# Bias of Arrhenius extrapolation for a fragile undercooled liquid

When the life $t$ of an amorphous phase-change bit follows a Vogel–Fulcher–Tammann (VFT) law, $\ln t=A+B/(T-T_0)$ with $B>0$ and $T_0>0$, the plot of $\ln t$ against $1/T$ curves upward. The tangent drawn at a reference temperature $T_1$ then predicts a life $t_{\mathrm{Arr}}$ that is too short at any other temperature $T$ of the undercooled liquid. With $x=1/T$ and $x_1=1/T_1$, the shortfall is

$$
\ln\frac{t}{t_{\mathrm{Arr}}}=\frac{B\,T_0\,(x-x_1)^2}{(1-T_0x)(1-T_0x_1)^2},
$$

provided that both temperatures lie above the glass transition and the premises below hold.

## 1. Premises and conventions

Temperatures are absolute, $\ln$ is the natural logarithm and $k_B$ is Boltzmann's constant. The logarithm of a time means the logarithm of that time divided by one second; this choice of unit cancels from every ratio of lives.

**P1. End of life.** The bit is an amorphous region bordered by crystal and held at constant temperature. No new crystals nucleate inside it. A crystal front advances from the start at a constant speed $u(T)$, and the life ends when the front has covered a fixed distance $L$. Hence $t=L/u$.

**P2. State of the amorphous phase.** The amorphous phase is an undercooled liquid of fixed composition in metastable equilibrium, so its properties are set by the temperature and do not depend on thermal history. This is taken to hold between the glass transition temperature $T_g$ and the melting temperature $T_m$. Both $T$ and $T_1$ lie in that interval.

**P3. Viscosity.** The liquid has the VFT viscosity

$$
\eta(T)=\eta_\infty\exp\frac{B_\eta}{T-T_0},\tag{1}
$$

with positive constants $\eta_\infty$ and $B_\eta$, and with $0<T_0<T_g$. On this page "fragile" means $T_0>0$. The limit $T_0\to0$ is a liquid with Arrhenius viscosity.

**P4. Growth law.** The front speed is a power of the fluidity,

$$
u(T)=u_0\left(\frac{\eta_\infty}{\eta(T)}\right)^{\xi},\tag{2}
$$

with positive constants $u_0$ and $\xi$. For $\xi=1$ the speed is inversely proportional to the viscosity, and for $\xi<1$ it depends on the viscosity more weakly. The thermodynamic driving force is contained in $u_0$ and is thus treated as constant. Section 7 replaces this premise by one with a temperature-dependent driving force.

Inserting (1) into (2) gives $u=u_0\exp[-\xi B_\eta/(T-T_0)]$. With $t=L/u$ from P1, the logarithm of the life is

$$
\ln t=A+\frac{B}{T-T_0},\qquad A=\ln\frac{L}{u_0},\qquad B=\xi B_\eta .\tag{3}
$$

Both $B$ and $T_0$ have the dimension of temperature, and $B$ is positive.

## 2. The life in Arrhenius coordinates

An Arrhenius law is a straight line when $\ln t$ is plotted against $x=1/T$, so we rewrite (3) in that variable. Multiplying the numerator and the denominator of $B/(T-T_0)$ by $x$ gives

$$
f(x)\equiv\ln t=A+\frac{Bx}{1-T_0x}.\tag{4}
$$

We abbreviate the denominator as

$$
w=1-T_0x=\frac{T-T_0}{T},
$$

and write $w_1$ for its value at $x_1$. By P2 and P3 we have $T>T_g>T_0>0$, so $0<w<1$. The same holds at $T_1$ and at every temperature between $T$ and $T_1$. The function $f$ is therefore smooth on the whole interval of the extrapolation.

The quotient rule, with $dw/dx=-T_0$, gives the slope and the second derivative:

$$
f'(x)=\frac{Bw+BT_0x}{w^2}=\frac{B}{w^2},\qquad f''(x)=\frac{2BT_0}{w^3}.\tag{5}
$$

The first of these uses $w+T_0x=1$. Both derivatives are positive, so the life grows on cooling and its Arrhenius plot is strictly convex.

We define the apparent activation energy as $k_B$ times the local slope of that plot:

$$
E(T)\equiv k_Bf'(x)=\frac{k_BB}{w^2}=k_BB\left(\frac{T}{T-T_0}\right)^2 .\tag{6}
$$

Because $w$ decreases on cooling, $E$ increases on cooling.

## 3. The tangent extrapolation

The tangent Arrhenius extrapolation from $T_1$ is the Arrhenius law that has the same life $t_1=t(T_1)$ and the same apparent activation energy $E_1=E(T_1)$ as the liquid at that temperature:

$$
t_{\mathrm{Arr}}(T)=t_1\exp\left[\frac{E_1}{k_B}(x-x_1)\right].\tag{7}
$$

We take $t_1$ and $E_1$ to be known without error. The logarithm of (7) is $f(x_1)+f'(x_1)(x-x_1)$, the tangent to $f$ at $x_1$. We define the bias as

$$
\Delta\equiv\ln\frac{t}{t_{\mathrm{Arr}}}=f(x)-f(x_1)-f'(x_1)(x-x_1).\tag{8}
$$

With this sign convention a positive $\Delta$ means that the extrapolation underestimates the life, and $e^{\Delta}$ is the factor by which it does so.

## 4. Derivation of the bias

**Step 1: the change in the logarithm of the life.** Subtract (4) at $x_1$ from (4) at $x$. The constant $A$ cancels, and the two fractions go over a common denominator:

$$
f(x)-f(x_1)=B\,\frac{x(1-T_0x_1)-x_1(1-T_0x)}{w\,w_1}.
$$

The two terms containing $T_0xx_1$ cancel in the numerator, which leaves

$$
f(x)-f(x_1)=\frac{B\,(x-x_1)}{w\,w_1}.\tag{9}
$$

**Step 2: the change along the tangent.** By (5), the tangent rises over the same interval by

$$
S\equiv f'(x_1)(x-x_1)=\frac{B\,(x-x_1)}{w_1^2}.\tag{10}
$$

**Step 3: the difference.** Insert (9) and (10) into (8) and take out the common factor:

$$
\Delta=\frac{B\,(x-x_1)}{w_1}\left(\frac1w-\frac1{w_1}\right)=\frac{B\,(x-x_1)(w_1-w)}{w\,w_1^2}.
$$

**Step 4: elimination of the difference of denominators.** The definition of $w$ gives $w_1-w=T_0(x-x_1)$. Therefore

$$
\boxed{\;\Delta=\ln\frac{t}{t_{\mathrm{Arr}}}=\frac{B\,T_0\,(x-x_1)^2}{(1-T_0x)(1-T_0x_1)^2}\;}\tag{11}
$$

No expansion in $x-x_1$ was made, so (11) holds for any pair of temperatures allowed by P2.

**Step 5: return to temperatures.** Substitute $x-x_1=(T_1-T)/(TT_1)$, $w=(T-T_0)/T$ and $w_1=(T_1-T_0)/T_1$. The factors $T_1^2$ cancel, as does one factor of $T$:

$$
\Delta=\frac{B\,T_0\,(T_1-T)^2}{T\,(T-T_0)\,(T_1-T_0)^2}.\tag{12}
$$

### The bias as accumulated curvature

For any twice continuously differentiable $f$, integration by parts gives

$$
\int_{x_1}^{x}(x-s)f''(s)\,ds=-(x-x_1)f'(x_1)+f(x)-f(x_1)=\Delta .\tag{13}
$$

The bias is thus the second derivative of the Arrhenius plot, integrated with a weight equal to the distance that remains to the target. Insert $f''$ from (5) and change the variable to $v=1-T_0s$, so that $x-s=(v-w)/T_0$ and $ds=-dv/T_0$:

$$
\Delta=\frac{2B}{T_0}\int_w^{w_1}\frac{v-w}{v^3}\,dv=\frac{2B}{T_0}\left[-\frac1v+\frac{w}{2v^2}\right]_w^{w_1}=\frac{B}{T_0}\,\frac{(w_1-w)^2}{w\,w_1^2}.
$$

With $w_1-w=T_0(x-x_1)$ this is again (11).

## 5. Consequences

### Sign and parameter dependence

In (11) the constants $B$ and $T_0$ and both denominator factors are positive, and the remaining factor is a square. Hence $\Delta>0$ for $T\ne T_1$: the tangent underestimates the life whether it is followed toward lower or toward higher temperature. At fixed $B$ the bias vanishes as $T_0\to0$, where (3) itself becomes an Arrhenius law.

The constant $A$ is absent from (11), so the bias does not depend on the distance $L$ or the prefactor $u_0$. By (13), a term linear in $x$ added to $\ln t$ contributes nothing to the bias either. An additional Arrhenius factor in the growth speed therefore changes $t_1$ and $E_1$ but leaves $\Delta$ unchanged.

### The activation energy that gives the correct life

Equation (6) gives $\sqrt{E(T)E_1}=k_BB/(ww_1)$. Comparison with (9) shows that

$$
t(T)=t_1\exp\left[\frac{\sqrt{E(T)\,E_1}}{k_B}\,(x-x_1)\right].\tag{14}
$$

The energy that carries the life correctly from $T_1$ to $T$ is the geometric mean of the apparent activation energies at the two ends. Equation (7) uses $E_1$ in its place. Subtracting the two exponents gives

$$
\frac{\Delta}{S}=\sqrt{\frac{E(T)}{E_1}}-1=\frac{T_0\,(T_1-T)}{T_1\,(T-T_0)},\tag{15}
$$

where the second form follows from $\sqrt{E(T)/E_1}=w_1/w$.

### Dependence on fragility

The fragility index $m$ is the slope of $\log_{10}\eta$ against $T_g/T$, taken on the liquid side of $T_g$. Let $m_0=\log_{10}[\eta(T_g)/\eta_\infty]$. Equation (1) has the same form as (3), so the differentiation in (5) applies to it and gives

$$
m=\frac{B_\eta T_g}{(T_g-T_0)^2\ln10},\qquad m_0=\frac{B_\eta}{(T_g-T_0)\ln10}.
$$

Dividing one by the other and solving for $T_0$ gives

$$
T_0=T_g\left(1-\frac{m_0}{m}\right).\tag{16}
$$

At fixed $T_g$ and $m_0$, a larger $m$ means a larger $T_0$. To compare liquids that have the same tangent at $T_1$, multiply (15) by $S=E_1(T_1-T)/(k_BTT_1)$:

$$
\Delta=\frac{E_1}{k_B}\,\frac{(T_1-T)^2}{T\,T_1^2}\,\frac{T_0}{T-T_0}.\tag{17}
$$

The last factor increases with $T_0$, since its derivative is $T/(T-T_0)^2$. Among liquids with equal $E_1$, $T_g$ and $m_0$, the more fragile one therefore has the larger bias. It also follows that $t_1$ and $E_1$ do not suffice to determine the bias; $T_0$ is needed as well.

### The range that meets a given tolerance

For extrapolation toward lower temperature, define

$$
z=\frac{T_0(x-x_1)}{w_1}=1-\frac{w}{w_1},\qquad \kappa=\frac{B}{T_0w_1}.
$$

On cooling $0<w<w_1$, so $0<z<1$. Substituting $x-x_1=zw_1/T_0$ and $w=w_1(1-z)$ into (11) gives

$$
\Delta=\kappa\,\frac{z^2}{1-z}.\tag{18}
$$

The derivative of (18) with respect to $z$ is $\kappa z(2-z)/(1-z)^2$, which is positive. The bias therefore grows steadily as the target temperature falls.

The second-order Taylor term of $f$ is $\tfrac12f''(x_1)(x-x_1)^2=\kappa z^2$. A parabolic correction to the tangent thus recovers the fraction $1-z$ of the bias, and the corrected life is still too short.

Let $\delta>0$ be the largest acceptable bias. Setting $\Delta=\delta$ in (18) gives the quadratic equation $\kappa z^2+\delta z-\delta=0$. Its positive root, and the temperature obtained from it through the definition of $z$, are

$$
z_\delta=\frac{2}{1+\sqrt{1+4\kappa/\delta}},\qquad T_\delta=\frac{T_0T_1}{T_0+z_\delta\,(T_1-T_0)}.\tag{19}
$$

On cooling from $T_1$, the tangent stays within a factor $e^{\delta}$ of the life for all temperatures that lie above both $T_\delta$ and $T_g$.

## 6. A line through two temperatures

Suppose that the Arrhenius line is drawn through the lives at two temperatures, $T_1$ and $T_2$, both allowed by P2. By (9) its slope is $B/(w_1w_2)$, where $w_2=1-T_0x_2$ and $x_2=1/T_2$. Repeating Step 3 with this slope gives the bias

$$
\Delta_2=\frac{B\,(x-x_1)}{w_1}\left(\frac1w-\frac1{w_2}\right)=\frac{B\,T_0\,(x-x_1)(x-x_2)}{w\,w_1w_2}.\tag{20}
$$

The product $(x-x_1)(x-x_2)$ is negative between the two points and positive outside them. The two-point line therefore overestimates the life when it interpolates and underestimates it when it extrapolates. As $x_2\to x_1$, equation (20) reduces to (11).

## 7. Changing the premises

### A temperature-dependent driving force

Replace P4 by a growth law with a factor of the Wilson–Frenkel form,

$$
u=u_0\left(\frac{\eta_\infty}{\eta}\right)^{\xi}\left(1-e^{-y}\right),\qquad y=\frac{\mu}{k_BT}.
$$

Here $\mu$ is the Gibbs energy released per atom on crystallisation. Take the enthalpy of melting per atom, $H_m>0$, and the entropy of melting, $H_m/T_m$, to be independent of temperature. Then $\mu=H_m(1-T/T_m)$, and $y=(H_m/k_B)(x-1/T_m)$ is linear in $x$ and positive below $T_m$.

The logarithm of the life gains the term $g(y)=-\ln(1-e^{-y})$, whose derivatives are

$$
g'(y)=-\frac{1}{e^y-1},\qquad g''(y)=\frac{e^y}{(e^y-1)^2}>0 .
$$

Definition (8) is linear in $f$. When the tangent is taken to the new life curve, the total bias is therefore $\Delta+\Delta_\mu$, with

$$
\Delta_\mu=\ln\frac{1-e^{-y_1}}{1-e^{-y}}+\frac{y-y_1}{e^{y_1}-1},\tag{21}
$$

where $y_1$ is the value of $y$ at $T_1$. Since $g''>0$, the integral (13) makes $\Delta_\mu$ positive for $T\neq T_1$. For this growth law, (11) with the same $B$ and $T_0$ is a lower bound on the total bias.

### A target below the glass transition

Keep $T_1>T_g$, but take $T<T_g$, outside the interval of P2. Suppose that $\ln t$ is continuous at $x_g=1/T_g$ and continues into the glass as a straight line with activation energy $E_g$. Beyond $x_g$ both the life curve and the tangent are straight, so their difference is

$$
\Delta(x)=\Delta(x_g)+\frac{E_g-E_1}{k_B}\,(x-x_g),\tag{22}
$$

with $\Delta(x_g)$ given by (11). If $E_g\ge E_1$, the bias stays positive. If $E_g<E_1$, it changes sign at $x=x_g+k_B\Delta(x_g)/(E_1-E_g)$, and at lower temperatures the tangent overestimates the life. The condition that both temperatures lie above $T_g$ is thus needed for the sign of the bias as well as for its size.

## 8. Numerical illustration: a model Sb-rich GeSb alloy

We extrapolate from $T_1=$ 620 K to $T=$ 540 K in a model of an undercooled Sb-rich GeSb alloy that obeys P1 to P4. All parameters in the following table are assumed round values, and the results belong to the model.

| Assumed parameter | Value |
|---|---|
| VFT temperature $T_0$ | 420 K |
| Viscosity constant $B_\eta$ | 2250 K |
| Growth exponent $\xi$ | 0.8 |
| Glass transition temperature $T_g$ | 480 K |
| Melting temperature $T_m$ | 850 K |
| Life $t_1$ at the reference temperature | 10 ns |

Both temperatures lie between $T_g$ and $T_m$, as P2 requires. The parameters give $B=$ 1800 K, $m_0=$ 16.3 and $m=$ 130.

**The tangent.** The inverse temperatures differ by $x-x_1=$ 2.39 × 10⁻⁴ K⁻¹, and the denominators are $w_1=$ 0.323 and $w=$ 0.222. Equation (6) gives $E_1=$ 1.49 eV. The tangent rises by $S=$ 4.13, so (7) predicts $t_{\mathrm{Arr}}=$ 624 ns.

**The life of the model.** At the target temperature the apparent activation energy has grown to 3.14 eV. The geometric mean of the two end values is 2.16 eV, and (14) gives $t=$ 4030 ns.

**The bias.** Equation (11) gives $\Delta=$ 1.87, so the tangent underestimates the life by a factor of 6.47. The bias builds up along the way as follows.

| $T$ (K) | $E$ (eV) | $t$ (ns) | $t_{\mathrm{Arr}}$ (ns) | $\Delta$ | $t/t_{\mathrm{Arr}}$ |
|---|---|---|---|---|---|
| 620 | 1.49 | 10 | 10 | 0 | 1 |
| 600 | 1.72 | 27.2 | 25.3 | 0.0700 | 1.07 |
| 580 | 2.04 | 94.9 | 68.5 | 0.326 | 1.39 |
| 560 | 2.48 | 473 | 199 | 0.868 | 2.38 |
| 540 | 3.14 | 4030 | 624 | 1.87 | 6.47 |

**The range for a factor of 2.** Here $\kappa=$ 13.3. With $\delta=\ln2$, equation (19) gives $z_\delta=$ 0.204 and $T_\delta=$ 565 K. The target lies below this temperature, at $z=$ 0.311. There the parabolic correction $\kappa z^2=$ 1.29 recovers 68.9 % of the bias.

**The two-point line.** A line through the lives at 620 K and 600 K has, by (20), a bias $\Delta_2=$ 1.56 at the target. It underestimates the life by a factor of 4.74, which is smaller than the factor for the tangent.

The life of the model is compared with the tangent, its parabolic correction and the two-point line in the Arrhenius plot below, for $B=$ 1800 K, $T_0=$ 420 K and $t_1=$ 10 ns. All three approximations meet the convex life curve at $T_1=$ 620 K and fall increasingly short of it on cooling below 600 K. At the target of 540 K the parabolic correction comes closest, while the two-point line lies only a little above the tangent.

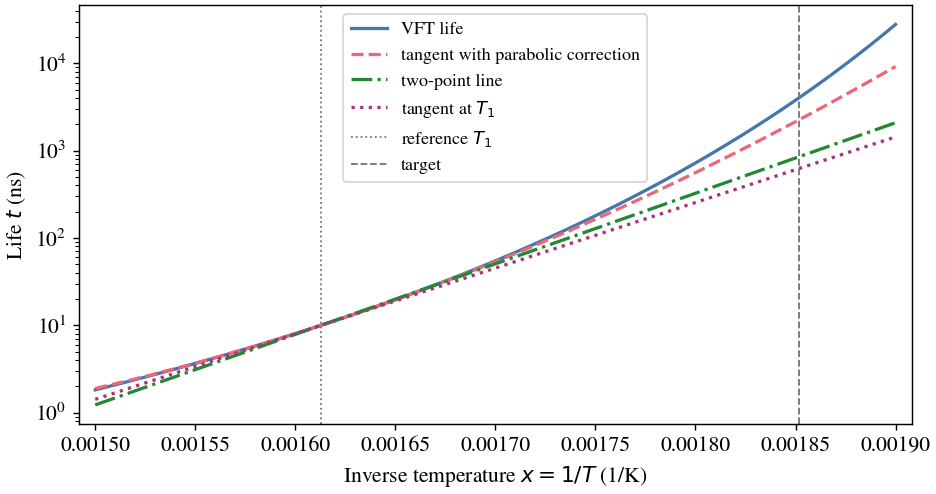

**The driving force.** With an assumed enthalpy of melting $H_m=$ 0.2 eV per atom, equation (21) gives $\Delta_\mu=$ 0.0989, less than a tenth of $\Delta$. Including this term raises the factor by which the tangent underestimates the life at 540 K from 6.47 to 7.14.